# Effect of the exact-exchange fraction on a PBE-derived bromine ion

A pseudopotential generated with the PBE functional keeps its core–valence interaction when a hybrid functional is later applied to the valence electrons. We isolated this inconsistency in a non-relativistic, spin-unpolarised, spherically averaged bromine atom with an [Ar]3d$^{10}$ core. The "ion" has a core–valence potential fixed with PBE, and the fraction $\alpha$ of exact exchange acts only among the valence electrons. The frozen-core reference uses the same PBE core orbitals but applies the hybrid to core and valence together. Valence orbitals keep their nodes in both, so no pseudisation error enters. We compared the energies of ionisation (4p$^5\to$4p$^4$) and promotion (4s$\to$4p) from self-consistent calculations.

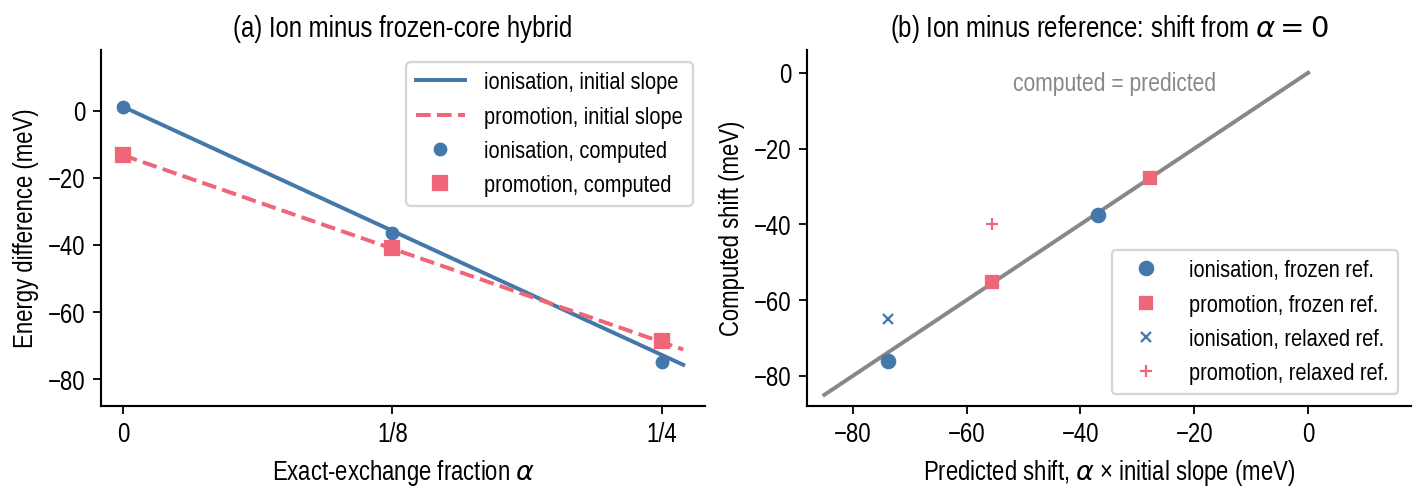

**Figure 1. Error of the PBE-derived ion in two excitation energies of bromine.** (a) Excitation energy from the ion minus that from the frozen-core hybrid, against $\alpha$; $\alpha=0$ is PBE and $\alpha=1/4$ is PBE0. Markers are self-consistent results. Lines start at the computed $\alpha=0$ values and have slopes evaluated there. (b) Change of the ion's error from its $\alpha=0$ value, against the change predicted by the initial slope. Filled markers use the frozen-core reference at $\alpha=1/8$ and $1/4$. The cross and plus use a reference with a relaxed core, at $\alpha=1/4$ only. On the grey line, prediction and computation agree.

The error introduced by the hybrid can be predicted from the PBE calculation alone. Because each energy is stationary with respect to its free orbitals, their response to a small change in $\alpha$ does not contribute at first order. The slope therefore needs only $X=E_x^{\rm exact}-E_x^{\rm PBE}$, evaluated with the $\alpha=0$ orbitals: it is the change on excitation of $X[\text{valence}]-X[\text{core}+\text{valence}]$. Apart from differences between the valence orbitals of the two treatments, this is the core–valence part of $X$ that the ion lacks. In Fig. 1a the markers stay close to these lines up to PBE0; the largest departure, about 2 meV, is that of the blue circle at $\alpha=1/4$. The offsets at $\alpha=0$ have another origin: the ion treats core–valence exchange-correlation as linear in the valence density around the neutral atom.

The offsets and slopes together make one energy difference deceptively accurate. Where the two lines cross, the ion and the frozen-core hybrid are predicted to agree on the separation between the ionisation and promotion energies, although the height of the crossing shows how far each energy is from its reference. The computed markers confirm a change of order between $\alpha=1/8$ and $1/4$. A test of that separation alone could thus approve an ion that fails for both excitations.

Figure 1b shows what changes when the reference core is allowed to relax. At the same horizontal position, the ion's energy and the prediction are unchanged, so the vertical distance from a filled marker to the cross or plus of the same colour is the growth in the frozen-core error between PBE and PBE0. For promotion this distance is about 15 meV, which offsets $15/55\approx27\%$ of the shift caused by the missing exchange. The corresponding blue markers show a smaller offset against a larger shift, so the cancellation is less effective for ionisation. Freezing the PBE core raises both PBE0 excitation energies, whereas omitting core–valence exchange from the hybrid lowers them. Relaxing the core would remove the first error but leave the second. The remedy for the second is to apply the hybrid to the core–valence interaction as well, which a projector augmented-wave calculation can do with a frozen PBE core.